Stark levels of hydrogen n = 2: what moves them, and by how much

The question

A hydrogen atom in the shell n = 2 sits in a uniform electric field F = 10 kV/cm along +z. One condition is changed at a time. In which direction does the top level of the shell move, and how far?

Model and conventions

The electron is nonrelativistic and spinless, with charge −e. The point nucleus of charge Ze is fixed, and the field adds V = eFz. We diagonalise perturbations within one shell (first-order degenerate perturbation theory) and measure shifts from the unperturbed shell energy. All numbers belong to this model.

Angular momenta are in units of ħ. Equations (1) to (3) and their derivation use atomic units, with H₀ = p²/2 − Z/|r| and E = −Z²/(2n²). Spherical harmonics and Clebsch–Gordan coefficients follow Condon and Shortley, and radial functions are positive near the nucleus.

Two angular momenta in one shell

Choose the sign and scale of the Runge–Lenz vector as

K = Z r/|r| − (p×L − L×p)/2,  A = (n/Z)K.

By Pauli's algebra, within a shell the vectors

J₁ = (L + A)/2,  J₂ = (L − A)/2  (1)

are commuting angular momenta, each with j = (n − 1)/2.

For G = r(r·p) − 2|r|²p, direct commutation gives K = −(i[H₀, G] + 2(H₀r + rH₀))/3. The commutator vanishes between states of equal energy. Within a shell, therefore, K = −(4/3)Er, or

r = [3n/(2Z)] A = [3n/(2Z)] (J₁ − J₂).  (2)

In the parabolic coordinates ξ = |r| + z and η = |r| − z, a state f(ξ)g(η)exp(imφ) obeys h(ξ)f = Z₁f and h(η)g = Z₂g, where

h(ξ) = −(d/dξ) ξ (d/dξ) + m²/(4ξ) − Eξ/2,  Z₁ + Z₂ = Z.

Bound solutions with n₁ and n₂ nodes have Zᵢ = (Z/n)[nᵢ + (|m| + 1)/2], so n = n₁ + n₂ + |m| + 1. On them the z component of K acts as h(ξ) − h(η), so that of A has the eigenvalue k = n₁ − n₂. By (1), a parabolic state is an uncoupled state of J₁ and J₂ with projections

m₁ = (m + k)/2,  m₂ = (m − k)/2.

The spherical states are the coupled states, because L = J₁ + J₂. Equation (2) fixes their relative phases. In the Condon–Shortley coupled basis, the z component of J₁ − J₂ has positive elements between l and l + 1. The elements of z have the sign of the hydrogenic radial integral −[3n/(2Z)]√[n² − (l + 1)²]. A factor (−1)ˡ reconciles the two, and up to an overall phase

|n n₁ n₂ m⟩ = Σₗ (−1)ˡ ⟨j m₁ j m₂|l m⟩ |n l m⟩.  (3)

By (2) these states diagonalise V. With units restored and a₀ the Bohr radius, their shifts are

ΔE = (3/2) n (n₁ − n₂) e a₀F/Z.  (4)

The starting point

For n = 2 we have j = 1/2, and (3) and (4) give four states:

k = +1, m = 0:  (|2s⟩ − |2p₀⟩)/√2, shift +Δ
k = 0, m = ±1:  |2p₊₁⟩ and |2p₋₁⟩, shift 0
k = −1, m = 0:  (|2s⟩ + |2p₀⟩)/√2, shift −Δ

Here Δ = 3ea₀F = 0.159 meV. In the top state the electron has the mean position z = +3a₀, on the side of higher potential energy. Each change below starts from this situation.

Change 1: double or reverse the field

Reasoning. The coefficients in (3) do not contain F, so each state keeps its dipole. Doubling the field should double each shift, and reversing it should change each sign.

Calculation. At 20 kV/cm, (4) puts the top level at 0.318 meV. On reversal the k = +1 state falls to −0.159 meV and the k = −1 state takes its place, leaving the set of levels unchanged.

Change 2: raise the nuclear charge to Z = 3

Reasoning. The coefficients do not contain Z either, so the s and p weights stay equal. All lengths shrink as 1/Z, and the shift should fall to one third.

Calculation. In Li²⁺ the top state has the mean position z = a₀. Its shift is 0.0529 meV, a decrease of 0.106 meV.

Change 3: go to n = 3

Reasoning. The length per unit of k in (2) grows by 3/2, and the largest k, which is 2j = n − 1, doubles. The top shift should triple.

Calculation. Now j = 1, and k = m₁ − m₂ runs from −2 to 2 with degeneracies 1, 2, 3, 2, 1. Adjacent levels are 0.238 meV apart, and the top one lies at 0.476 meV. With m₁ = 1 and m₂ = −1, (3) gives the top state

|3s⟩/√3 − |3p₀⟩/√2 + |3d₀⟩/√6.

Its s weight is 1/3, down from 1/2.

Change 4: add a transverse electric field

Reasoning. Add Fₓ = 5 kV/cm along x. Equation (2) is a vector relation, so the levels depend on the length of the total field. The top level should rise for either sign of Fₓ, to lowest order by ΔFₓ²/(2F²) = 0.0198 meV.

Calculation. Quantising J₁ and J₂ along the total field gives the top level Δ√(1 + Fₓ²/F²), a rise of 0.0187 meV. The axis tilts by θ = arctan(Fₓ/F) = 26.6°. Each of the two j = 1/2 states has the overlap cos(θ/2) with its untilted version. The new top state therefore contains the old one with probability cos⁴(θ/2) = 0.897.

Change 5: add a magnetic field

Take B = 1 T, with the coupling linear in B, μB B·L, as the model's magnetic term. Here μB is the Bohr magneton, and the energy scale is b = μB|B| = 0.0579 meV.

Reasoning. For B along z, the top state has m = 0 and should stay put. For B along x, the term b(J₁ₓ + J₂ₓ) couples it to the two middle states, each with the element b/2. Both lie lower by Δ, so they should push it up, to lowest order by 2(b/2)²/Δ = 0.0106 meV.

Calculation. By (1) and (2) the whole perturbation is

w₁·J₁ + w₂·J₂,  w₁ = μB B + Δẑ,  w₂ = μB B − Δẑ,

where ẑ is the unit vector along z. Quantising each angular momentum along its own vector gives the four levels (±|w₁| ± |w₂|)/2.

For parallel fields these are ±Δ and ±b. Since b < Δ, the top level is unchanged, while the middle pair splits by 0.116 meV. For crossed fields |w₁| = |w₂| = √(Δ² + b²). The middle pair stays at zero, and the top level rises by 0.0102 meV.

The plot below follows the top level as B grows at fixed F = 10 kV/cm. For parallel fields it stays at Δ until b = Δ, at B = 2.74 T, where the m = +1 state overtakes it and the top level becomes b. For crossed fields it rises from the start, and the lowest-order estimate Δ + b²/(2Δ), good for b ≪ Δ, lies increasingly above the full result √(Δ² + b²).

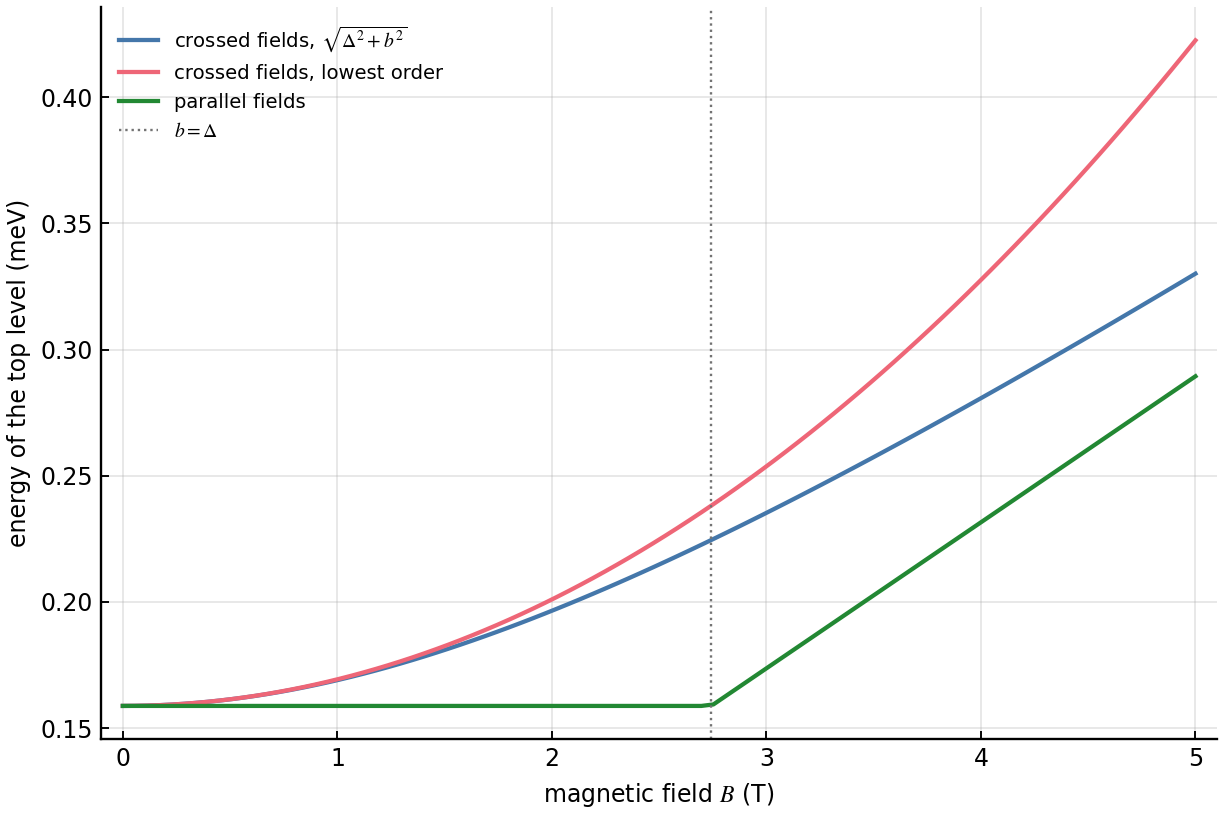

Change 6: lift the 2s level

Add a term that raises |2s⟩ by an assumed model offset δ = 0.05 meV and leaves the p states alone.

Reasoning. By (3) both outer states have the s weight 1/2, so both should rise by δ/2 = 0.0250 meV to first order in δ. The offset also couples them to each other. Their repulsion should make the top level rise by more than δ/2 and the bottom level by less.

Calculation. In the basis |2s⟩, |2p₀⟩ the diagonal elements are δ and 0, and the off-diagonal element is −Δ. The eigenvalues are

E± = δ/2 ± √(Δ² + δ²/4).

The top level rises by 0.0270 meV and the bottom level by 0.0230 meV. The s weight of the top state becomes

[1 + δ/√(δ² + 4Δ²)]/2 = 0.578.

This weight depends on F through Δ. It returns to the Clebsch–Gordan value 1/2 as δ/Δ tends to zero.